# Splitting a mean activity coefficient with the hydration convention

For a fully dissociated 1:1 salt MX in water, suppose that each cation binds $h$ waters, that the anion binds none, and that the remaining (electrostatic) parts of the two ionic activity coefficients are equal. Then

$$\ln\gamma_+-\ln\gamma_-=-h\ln a_w ,\qquad \log\gamma_\pm^{\text{ion}}=\log\gamma_{\text{mean}}\pm c\,h\,m\,\varphi ,$$

with the upper sign for the cation and $c=M_w/\ln 10=$ 0.00782 kg/mol.

## Conventions

- $\ln$ is the natural and $\log$ the decimal logarithm. Temperature and pressure are constant.
- $m$ is the molality of the salt per kilogram of total water, bound water included, and $m^\circ=1$ mol/kg.
- $M_w=$ 18.015 g/mol is the molar mass of water, used in kg/mol in the formulas.
- The water activity is defined by $\mu_w=\mu_w^*+RT\ln a_w$, with pure water as the standard state.
- The ionic coefficients are defined by $\mu_i=\mu_i^\circ+RT\ln(m\gamma_i/m^\circ)$, with $\gamma_i\to1$ as $m\to0$.
- The mean coefficient obeys $2\ln\gamma_{\text{mean}}=\ln\gamma_++\ln\gamma_-$.
- The osmotic coefficient $\varphi$ is defined by $\ln a_w=-2M_wm\varphi$.
- $\mu_+$ is the derivative of $G$ with respect to $n_+$ at fixed $n_-$ and fixed total water $n_w$. This requires a function $G$ that is also defined for $n_+\neq n_-$; electroneutrality is imposed after differentiation.

## Route 1: differentiate a Gibbs energy of hydrated ions

**Step 1: count the species.** The solution contains hydrated cations, anions and free water, of amount

$$n_f=n_w-hn_+ .$$

**Step 2: write the Gibbs energy.** Let $x_f,x_+,x_-$ be mole fractions in the mixture of $n_f+n_++n_-$ moles. Take

$$G=n_f\mu_w^*+n_+\lambda_+^\circ+n_-\lambda_-^\circ+RT\left(n_f\ln x_f+n_+\ln x_++n_-\ln x_-\right)+G_{el},$$

$$G_{el}=2RT\,M_wn_f\int_0^{I}\ln f(I')\,dI',\qquad I=\frac{n_++n_-}{2M_wn_f}.$$

Here $f$ is the electrostatic activity coefficient, with $f\to1$ as $I\to0$. The two ions enter $G_{el}$ symmetrically, which expresses the premise of equal electrostatic parts.

**Step 3: differentiate in the variables $(n_f,n_+,n_-)$.** The derivatives of the mixing term are $RT\ln x_i$. Since $\partial I/\partial n_\pm=1/(2M_wn_f)$, each ion also receives $RT\ln f$:

$$\lambda_\pm=\lambda_\pm^\circ+RT\ln(x_\pm f).$$

For free water, $\partial I/\partial n_f=-I/n_f$, and integration by parts gives

$$\lambda_f=\mu_w^*+RT\left[\ln x_f-2M_w\int_0^I I'\,\frac{d\ln f}{dI'}\,dI'\right].$$

**Step 4: return to total water.** At fixed $n_w$, adding $dn_+$ removes $h\,dn_+$ of free water. The chain rule gives

$$\mu_w=\lambda_f,\qquad \mu_-=\lambda_-,\qquad \mu_+=\lambda_+-h\mu_w .$$

**Step 5: impose neutrality.** With $n_+=n_-=M_wmn_w$,

$$x_+=x_-=\frac{M_wm}{1+(2-h)M_wm},\qquad I=\frac{m}{1-hM_wm}.$$

Insert these in the chemical potentials. The limit $\gamma_i\to1$ absorbs the constants, leaving

$$\ln\gamma_-=\ln f-\ln[1+(2-h)M_wm],\qquad \ln\gamma_+=\ln\gamma_--h\ln a_w .$$

The second equation is the stated difference.

**Step 6: split the mean.** Half the sum of the two equations is the Robinson–Stokes form

$$\ln\gamma_{\text{mean}}=\ln f-\frac h2\ln a_w-\ln[1+(2-h)M_wm].$$

Subtracting it from each ionic expression gives $\ln\gamma_\pm^{\text{ion}}=\ln\gamma_{\text{mean}}\mp\frac h2\ln a_w$. Substituting $\ln a_w=-2M_wm\varphi$ turns the last term into $\pm hM_wm\varphi$, and division by $\ln10$ gives the decimal formula.

## Route 2: mass action and a binding polynomial

**Step 1: allow several hydrates.** Let the cation occur as M(H₂O)$_j$ with $j=0,1,2,\dots$ up to some largest number. Their molalities satisfy $\sum_jm_j=m$. Every solute species, the anion included, has the same activity factor $g$:

$$\mu_j=\mu_j^\circ+RT\ln(m_jg/m^\circ),\qquad \mu_-=\mu_-^\circ+RT\ln(mg/m^\circ),$$

with $g\to1$ as $m\to0$. Hence $\gamma_-=g$.

**Step 2: apply equilibrium.** The reaction M + $j$ H₂O ⇌ M(H₂O)$_j$ requires $\mu_j=\mu_0+j\mu_w$. The factor $g$ cancels:

$$m_j=K_ja_w^{\,j}m_0,\qquad K_j=\exp\frac{\mu_0^\circ+j\mu_w^*-\mu_j^\circ}{RT},\qquad K_0=1 .$$

The sum over $j$ gives $m_0=m/P(a_w)$, with the binding polynomial $P(a)=\sum_jK_ja^j$.

**Step 3: find the potential of the cation component.** Add $dn_+$ of cation at fixed total water and fixed $n_-$. Free water changes by $-\sum_jj\,dn_j$, so

$$dG=\sum_j(\mu_j-j\mu_w)\,dn_j=\mu_0\,dn_+ .$$

Thus $\mu_+=\mu_0$, the potential of the bare species:

$$\mu_+=\mu_0^\circ+RT\ln\frac{mg}{m^\circ P(a_w)} .$$

**Step 4: normalise.** As $m\to0$, $a_w\to1$ and $g\to1$. The condition $\gamma_+\to1$ therefore sets $\mu_+^\circ=\mu_0^\circ-RT\ln P(1)$, and

$$\gamma_+=g\,\frac{P(1)}{P(a_w)},\qquad \ln\frac{\gamma_+}{\gamma_-}=\ln\frac{P(1)}{P(a_w)} .$$

**Step 5: introduce the hydration number.** The mean number of bound waters is $\bar h(a)=\sum_jjK_ja^j/P(a)=d\ln P/d\ln a$. Integration gives

$$\ln\frac{\gamma_+}{\gamma_-}=\int_{a_w}^{1}\bar h(a)\,\frac{da}{a}.$$

In the limit where one term $K_ha^h$ dominates $P$ throughout the interval from $a_w$ to 1, $\bar h=h$ and the integral is $-h\ln a_w$.

**Step 6: split the mean.** Now $\gamma_+=g\,a_w^{-h}$ and $\gamma_-=g$, so $\gamma_{\text{mean}}=g\,a_w^{-h/2}$. Eliminating $g$,

$$\gamma_+=\gamma_{\text{mean}}\,a_w^{-h/2},\qquad \gamma_-=\gamma_{\text{mean}}\,a_w^{h/2}.$$

With $a_w=e^{-2M_wm\varphi}$, the decimal logarithms are $\log\gamma_{\text{mean}}\pm(M_w/\ln10)\,hm\varphi$, as stated.

## What each route assumes

**Route 1** assumes one hydrated cation of fixed composition, so $h$ is independent of $m$. It needs free water to remain, $hM_wm<1$. It also assumes the mixing law and the symmetric $G_{el}$. At given $a_w$, the factor $f$ cancels from the difference but stays in the mean. If the ions had different factors $f_+$ and $f_-$ in $\lambda_\pm$, the difference would become $\ln(f_+/f_-)-h\ln a_w$.

**Route 2** assumes equilibrium among the hydrates and one factor $g$ for all solute species. It needs neither a mole-fraction mixing law nor a formula for $g$. A fixed composition enters at Step 5. Without it, the result keeps its form if $h$ is replaced by the average of $\bar h$ over $\ln a$ between $\ln a_w$ and 0.

**Both routes** assign all bound water to the cation. If the ions bind $h_+$ and $h_-$ waters, Route 1 starts from $n_f=n_w-h_+n_+-h_-n_-$. The same chain rule then gives $\ln\gamma_+-\ln\gamma_-=-(h_+-h_-)\ln a_w$, whereas the mean contains the sum $h_++h_-$. A fit to mean coefficients therefore determines the sum, and the convention $h_-=0$ supplies the split.

**The split is not fixed by the thermodynamics of neutral solutions.** Add $\psi\,(n_+-n_-)$ to $G$, where $\psi$ is any smooth function of composition. At $n_+=n_-$ this changes $\mu_+$ by $\psi$ and $\mu_-$ by $-\psi$. Their sum and $\mu_w$ stay the same.

## Numbers for a model salt up to 6 mol/kg

Consider a model 1:1 electrolyte of the sodium chloride kind with an assumed $h=$ 3.5. For its electrostatic part take the Debye–Hückel form

$$\ln f=-\frac{A\sqrt y}{1+B\sqrt y},\qquad y=I/m^\circ,$$

with assumed $A=$ 1.2 and $B=$ 1.3. Put $u=B\sqrt y$. The integral in Step 3 of Route 1 then gives

$$\ln a_w=-\ln(1+2M_wI)+\frac{2M_wm^\circ A}{B^3}\left[1+u-\frac1{1+u}-2\ln(1+u)\right].$$

| $m$ (mol/kg) | $\varphi$ | $a_w$ | $\gamma_{\text{mean}}$ | $\gamma_+$ | $\gamma_-$ |
|---|---|---|---|---|---|
| 1 | 0.931 | 0.967 | 0.642 | 0.681 | 0.605 |
| 3 | 1.03 | 0.895 | 0.684 | 0.831 | 0.563 |
| 6 | 1.23 | 0.766 | 0.908 | 1.45 | 0.570 |

At 6 mol/kg the bound fraction of the water is $hM_wm=$ 0.378, so free water remains. The cation coefficient is above 1 although the mean is below 1.

The ionic coefficients move apart as the molality grows: $\gamma_+$ passes through a minimum and climbs above 1, while $\gamma_-$ stays low and nearly flat at high molality. The curves show $\gamma_+$, $\gamma_{\text{mean}}$ and $\gamma_-$ of the model salt against $m$, with $h=$ 3.5, $A=$ 1.2 and $B=$ 1.3 held fixed.

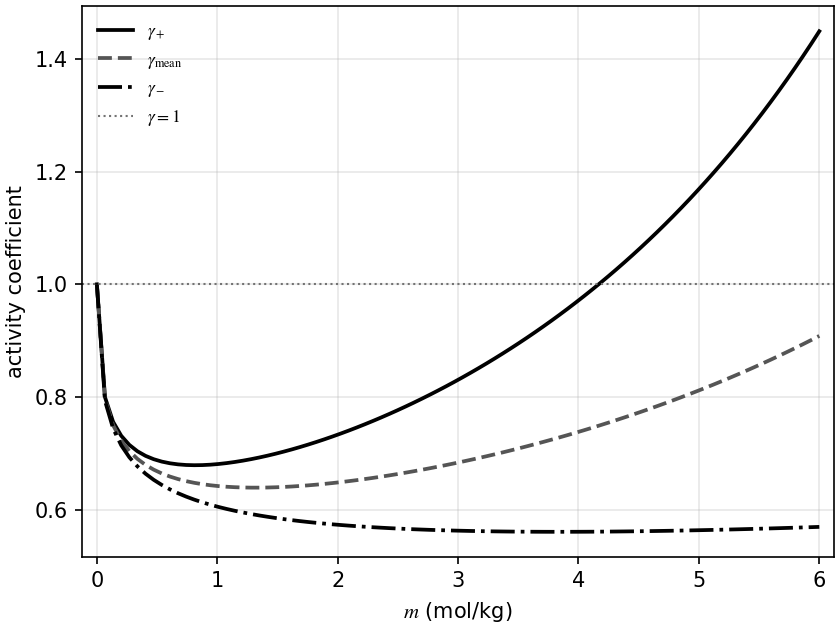

**Effect on a Nernst term.** Replacing $\gamma_{\text{mean}}$ by $\gamma_+$ in $(RT/F)\ln(m\gamma_+/m^\circ)$ adds $(RT/F)\,hM_wm\varphi$. For the model at 6 mol/kg and 298.15 K this is 12.0 mV.

**A half-integer hydration number.** In Route 2, let the terms $j=3$ and $j=4$ dominate $P$, with assumed equal constants $K_3=K_4$. Then $\bar h=7/2$ at $a_w=1$. Averaged over $\ln a$ down to the model's water activity at 6 mol/kg, it is 3.47. This average is the $h$ that reproduces the ratio $\gamma_+/\gamma_-$ there.

**Taking $h$ from a Robinson–Stokes fit.** Put $\ln a_w=-2M_wm\varphi$ in the Robinson–Stokes form and adjust $h$ until it reproduces $\gamma_{\text{mean}}$. As an exercise, take the made-up readings $\varphi=$ 1.25 and $\gamma_{\text{mean}}=$ 0.95 at 6 mol/kg, and keep the assumed $A$ and $B$.

1. Solving for $h$ between 0 and 5 gives $h=$ 3.65.
2. The shift is $c\,hm\varphi=$ 0.214.
3. The split is $\gamma_+=$ 1.56 and $\gamma_-=$ 0.580.